Incubation time after a sudden rise of bath temperature

A dilute diatomic gas sits in a cold bath gas. At t = 0 the bath temperature jumps to T and stays there. Collisions feed energy into the vibration, and a molecule dissociates when its vibrational energy E reaches the threshold D. Let S(t) be the fraction of molecules that survive to time t. The rate constant k and the incubation time τ_inc are defined by the long-time form

S(t) → exp[−k(t − τ_inc)].   (1)

We shall derive, by two methods, that a classical harmonic ladder started cold has

τ_inc = τ(ln b + γ) for b = D/(k_B T) ≫ 1.   (2)

Here τ is the vibrational relaxation time, k_B is Boltzmann's constant and γ = 0.577 is Euler's constant. At each line marked "Predict", work out an answer before you read on.

1. The model

The levels n = 0, 1, 2, … have spacing ε, and energy is measured from the lowest. Put δ = ε/(k_B T). We take collisions to move the molecule one level at a time, without memory of earlier steps. The rate from n + 1 down to n is κ(n + 1), with κ constant. Detailed balance then fixes the rate from n up to n + 1 as κ(n + 1)e^(−δ). With populations P_n, the net upward flux between the two levels is

J = κ(n + 1)[e^(−δ) P_n − P_(n+1)].

The classical limit is δ → 0 at fixed τ = 1/(κδ). Introduce the reduced energy x = nδ = E/(k_B T) and a density P(x, t) with P_n = δ·P. To lowest order the bracket is −δ²(P + ∂P/∂x), and n + 1 becomes x/δ. The master equation turns into

∂P/∂t = −∂J/∂x,   J = −(x/τ)(P + ∂P/∂x).   (3)

The flux vanishes for the Boltzmann density e^(−x). Equation (3) can be rearranged as

τ ∂P/∂t = −∂[(1 − x)P]/∂x + ∂²(xP)/∂x².

In a short time dt, therefore, x makes a step with mean (1 − x)dt/τ and mean square 2x dt/τ. Without dissociation the mean of x relaxes to 1 as e^(−t/τ), which identifies τ as the vibrational relaxation time.

A molecule that reaches x = b is removed at once and does not return, so P(b, t) = 0. This is the low-pressure limit, in which reaction above threshold is faster than the next collision. A cold start means that every molecule has x = 0 at t = 0.

2. First route: the first-passage transform

Let t* be the random time at which a molecule starting from x first reaches b. Define F(x) as the mean of exp(−pt*), where p is the Laplace variable, and put s = pτ.

Predict: which differential equation does F obey?

Split the journey into a first short step and the remainder. Since the process has no memory, F(x) equals exp(−p dt) times the mean of F(x + dx). Expand to first order in dt, using the mean and mean square of the step:

x F″ + (1 − x)F′ = sF,   F(b) = 1.   (4)

Insert a power series with coefficients c_n. The terms in xⁿ give (n + 1)² c_(n+1) = (n + s)c_n. With c_0 = 1 the solution is Kummer's function,

M(s, 1, x) = Σ (s)_n xⁿ/(n!)²,   (5)

where the sum starts at n = 0, (s)_0 = 1 and (s)_n = s(s + 1)…(s + n − 1). The second solution of (4) diverges as ln x at the origin. It is excluded because F lies between 0 and 1 for p > 0. Hence F(x) = M(s, 1, x)/M(s, 1, b), and for the cold start

F(0) = 1/M(pτ, 1, b).

The probability density of t* is −dS/dt, and S(0) = 1. The Laplace transform of the survival is therefore

Ŝ(p) = [1 − 1/M(pτ, 1, b)]/p.   (6)

Predict: which singularity of (6) governs long times? Is it p = 0?

It is not, because M(0, 1, b) = 1 makes the numerator vanish there. The poles are the zeros of M in s. At a zero s = −λ, the function φ(x) = M(−λ, 1, x) solves

−(x e^(−x) φ′)′ = λ e^(−x) φ,   φ(b) = 0.

This is a Sturm–Liouville problem, so its eigenvalues are real and simple, and they are positive. Without the absorbing boundary the eigenfunctions are the Laguerre polynomials, with eigenvalues 0, 1, 2, …. By the min–max principle the boundary raises each eigenvalue. Every term of S(t) after the first thus decays at least as fast as e^(−t/τ).

From here on λ denotes the lowest eigenvalue. Its pole gives S(t) → A e^(−kt), with

k = λ/τ,   A = 1/[λ M_s(−λ)],

where M_s is the derivative of M(s, 1, b) with respect to s. Comparison with (1) gives τ_inc = (ln A)/k.

Predict: if λ is very small, A is close to 1. How can ln A be extracted without losing it against that 1?

Take the factor s out of the series first. For n ≥ 1,

(s)_n = s (n − 1)! (1 + s)(1 + s/2)…(1 + s/(n − 1)).

Consequently M(s, 1, b) = 1 + sG(s), with

G(s) = Σ w_n (1 + s)(1 + s/2)…(1 + s/(n − 1)),   w_n = bⁿ/(n·n!).

This sum starts at n = 1, where the product is empty and equals 1. The condition for the zero reads λG(−λ) = 1. Since M_s = G + sG′, we find λM_s(−λ) = 1 − λG′(−λ)/G(−λ). Therefore

τ_inc/τ = −(1/λ) ln[1 − λG′(−λ)/G(−λ)].   (7)

No condition on the size of b has been used so far.

Now let λ be small, which we shall confirm for large b. To lowest order the logarithm can be linearised, and G and G′ can be taken at s = 0. Differentiating the product gives the harmonic number H_(n−1) = 1 + 1/2 + … + 1/(n − 1), with H_0 = 0. Thus

λ ≈ 1/m₁,   τ_inc/τ ≈ m₂/m₁,   (8)

where m₁ = G(0) = Σ w_n and m₂ = G′(0) = Σ w_n H_(n−1).

Predict: m₂/m₁ is a weighted mean of harmonic numbers. Which n dominate it, and what value do you expect?

The factor bⁿ/n! is e^b times a Poisson distribution of mean b and variance b. The weight therefore gathers near n = b, where the harmonic number is close to ln b + γ.

To carry this out, write ⟨…⟩ for the Poisson average over n ≥ 1. Then m₁ = e^b ⟨1/n⟩ and m₂ = e^b ⟨H_(n−1)/n⟩. Taylor expansion about n = b gives ⟨f⟩ = f(b) + (b/2)f″(b) + … for a smooth function f. The harmonic number has the expansion

H_(n−1) = ln b + γ + ln(n/b) − 1/(2n) + O(1/n²).

Three averages are needed:

⟨1/n⟩ = 1/b + 1/b² + O(1/b³),
⟨ln(n/b)/n⟩ = −3/(2b²) + O(1/b³),
⟨1/(2n²)⟩ = 1/(2b²) + O(1/b³).

The third and fourth central moments, b and 3b² + b, contribute to the remainders. Subtract the third average from the second and divide by the first; the result is −2/b to leading order. Equation (8) becomes

k = (b/τ) e^(−b) [1 − 1/b + O(1/b²)],   (9)

τ_inc = τ[ln b + γ − 2/b + O(1/b²)].   (10)

Equation (9) confirms that λ is exponentially small. The step from (7) to (8) dropped terms of relative order λG′/G, that is λ ln b, which vanish faster than any power of 1/b. For b ≫ 1, equation (10) reduces to (2).

3. Second route: following the population in time

We return to (3) and use neither transforms nor eigenvalues. The plan is to find how the ladder heats up without dissociation, to convert its population near threshold into a reactive flux, and to integrate that flux over time.

Predict: remove the absorbing boundary. What shape does the distribution have while it warms?

Try a Boltzmann shape with a time-dependent reduced temperature θ, the vibrational temperature divided by T:

P_free(x, t) = (1/θ) exp(−x/θ).

The two sides of (3) are

∂P_free/∂t = (dθ/dt)(x − θ)P_free/θ²,
−∂J/∂x = (1 − θ)(x − θ)P_free/(τθ²).

They agree for all x if τ dθ/dt = 1 − θ. The cold start is θ(0) = 0, so

θ = 1 − e^(−t/τ).   (11)

Let g(t) be the free density at threshold divided by its final value e^(−b). With the abbreviation u = 1/θ − 1 = 1/(e^(t/τ) − 1),

g = (1 + u) exp(−bu),   du/dt = −u(1 + u)/τ.   (12)

Predict: the mean energy is close to its final value after a few τ. Is the same true of g?

For large b it is not. While u ≫ 1/b, the factor exp(−bu) keeps g small. The threshold population appears when u has fallen to order 1/b, that is, near t = τ ln b. During this stage (12) gives

d(ln g)/dt = [bu(1 + u) − u]/τ,

which is of order 1/τ. The rise comes after a wait of about τ ln b and takes a time of order τ.

Now restore the absorbing boundary. Let y = b − x be the distance below threshold. For y of order 1 the factor x in the flux can be replaced by b, with a relative error of order 1/b. Equation (3) becomes

J = (b/τ)(∂P/∂y − P),   ∂P/∂t = (b/τ)(∂²P/∂y² − ∂P/∂y).

Predict: how quickly does this boundary layer adjust, compared with the rise of g?

Its time scale is τ/b, shorter than the rise time by the factor b. To leading order we drop ∂P/∂t, so that J is constant across the layer. The solution of the flux equation that vanishes at y = 0 is

P = (Jτ/b)(e^y − 1).

Below the layer the density must join the free solution, as long as the fraction dissociated is small. There

P_free = e^(−b) g(t) exp[(1 + u)y].

Since u is of order 1/b, the last factor tends to e^y when b is made large at fixed y. Matching the coefficients of e^y gives

J(t) = k g(t),   k = (b/τ) e^(−b).   (13)

We have identified k with the plateau that the flux reaches as g → 1.

Predict: sketch the dissociated fraction against time. Where does τ_inc appear in the sketch?

It is the intercept of the final straight line on the time axis. Integration of (13) gives

1 − S(t) = k[t − ∫₀^t (1 − g) dt′].

Choose t late enough that g has reached 1, yet early enough that kt² ≪ τ. Such times exist because kτ is exponentially small in b. The second condition makes the depletion term (kt)² small compared with kτ, so that (1) can be linearised to 1 − S = k(t − τ_inc). Comparing the two expressions,

τ_inc = ∫₀^∞ (1 − g) dt.   (14)

Change the variable to u, which runs from ∞ to 0 as t increases. By (12),

τ_inc/τ = ∫₀^∞ [1/(u(1 + u)) − exp(−bu)/u] du.

Each term diverges at u = 0, so cut both off at a small value η. The first gives ln[(1 + η)/η], which approaches −ln η. In the second put v = bu and integrate by parts. As η → 0 it approaches

−ln(bη) + ∫₀^∞ e^(−v) ln v dv = −ln(bη) − γ,

by Euler's integral for γ. In the difference ln η cancels, leaving

τ_inc = τ(ln b + γ).

This is (2) again.

The route also shows where each term comes from. For large b, equation (12) tends to g = exp[−b e^(−t/τ)]. This curve is steepest at t = τ ln b. It is not symmetric about that point, and the area in (14) exceeds τ ln b by γτ. At t = τ_inc the flux has reached the fraction exp(−e^(−γ)) = 0.570 of its plateau.

The plot below shows the mean energy θ, the threshold population g and its large-b form against t/τ for b = 20. The mean energy rises at once, whereas g, and with it the flux k g(t), stays near zero until θ has covered most of its rise. The vertical line marks τ_inc = 3.57τ from (2); by (14), the area under g to its left equals the area between g and 1 to its right.

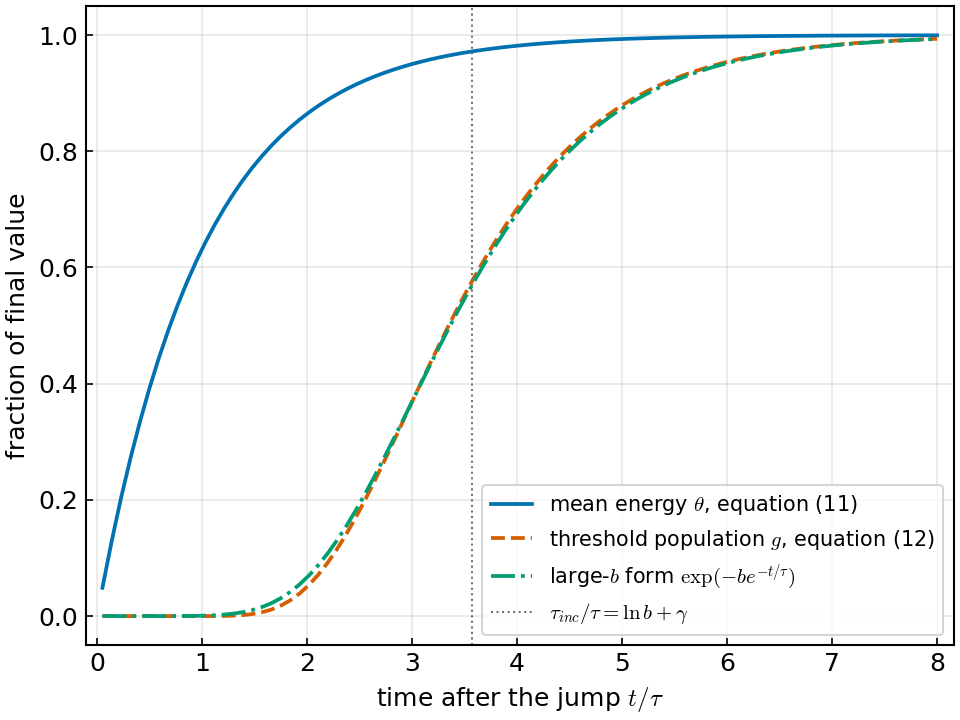

4. Putting the result to work

The table lists τ_inc/τ from (7), with λ found as the first root of M(−λ, 1, b) = 0, next to the successive approximations.

b | equation (7) | m₂/m₁ | ln b + γ − 2/b | ln b + γ
5 | 1.608 | 1.558 | 1.787 | 2.187
10 | 2.613 | 2.611 | 2.680 | 2.880
20 | 3.461 | 3.461 | 3.473 | 3.573

In each row (2) lies above (7), and the gap narrows as b grows.

Take a model diatomic etch gas, dilute in a carrier gas that is suddenly heated to 1500 K. Assume a threshold D = 2.5 eV and a relaxation time τ = 100 ns; the following values belong to this model. Here b = 19.3. Equation (2) gives τ_inc = 354 ns, equation (10) gives 344 ns, and equation (7) gives 342 ns. The rate constant λ/τ is 0.728 s⁻¹. At t = τ the mean energy has reached 0.63 of its final value, while g is still 2.0 × 10⁻⁵.

Predict: what happens to k and τ_inc if the bath pressure is doubled at fixed T?

For binary collisions κ is proportional to the bath density, so τ is halved. Then k doubles and τ_inc is halved. Their product, b e^(−b)(ln b + γ) to leading order, is independent of pressure.

Predict: how does τ_inc change if the gas starts in equilibrium at a temperature T₀ below T?

Put θ₀ = T₀/T and require b(1/θ₀ − 1) ≫ 1, so that g is small at the start. By (11), the cold ladder passes through this initial state at the time −τ ln(1 − θ₀). The warm start skips that interval, during which the integrand of (14) is 1 to leading order. Hence

τ_inc = τ[ln b + γ + ln(1 − T₀/T)].   (15)

The first route agrees. Average the series (5) over the initial density, extending the integral to infinity under the same condition. Each xⁿ becomes n! θ₀ⁿ, and the binomial series sums to (1 − θ₀)^(−s). At the pole this multiplies A by (1 − θ₀)^λ, which adds τ ln(1 − θ₀) to τ_inc. For the model gas started at 300 K, the incubation time is shortened by 22.3 ns.

5. What each route assumes

Both routes rest on the premises behind (3). There is one harmonic vibration, with level spacing small compared with k_B T. It takes memoryless single-level steps whose rates are linear in the level number and obey detailed balance. The bath changes temperature instantly and then keeps T and τ constant. Molecules are removed at D and do not return. Equation (2) further requires the cold start and b ≫ 1.

Predict: at which step does each route first need b ≫ 1?

The first route needs it after (7). Up to there it uses the absence of memory, to obtain (4), and the discrete Sturm–Liouville spectrum, to isolate the slowest exponential. Equation (7) therefore holds for any b > 0. Large b then enters twice: it makes λ small, which gives (8), and it makes the Poisson weight narrow, which gives (9) and (10). This route needs no knowledge of the distribution at intermediate times, and it delivers the correction −2τ/b.

The second route needs large b as soon as the boundary is restored. It uses the preservation of the Boltzmann shape by (3), and hence a cold or Boltzmann initial state. It then assumes three separated time scales: τ/b for the boundary layer, τ for the rise of the threshold population, and 1/k for depletion. The integral (14) is evaluated without approximation, but the flux (13) omits terms of relative order 1/b. This route therefore fixes ln b + γ and leaves the 1/b term undetermined. It also gives the time course of the flux, k g(t), during its rise near t = τ ln b, where u is of order 1/b.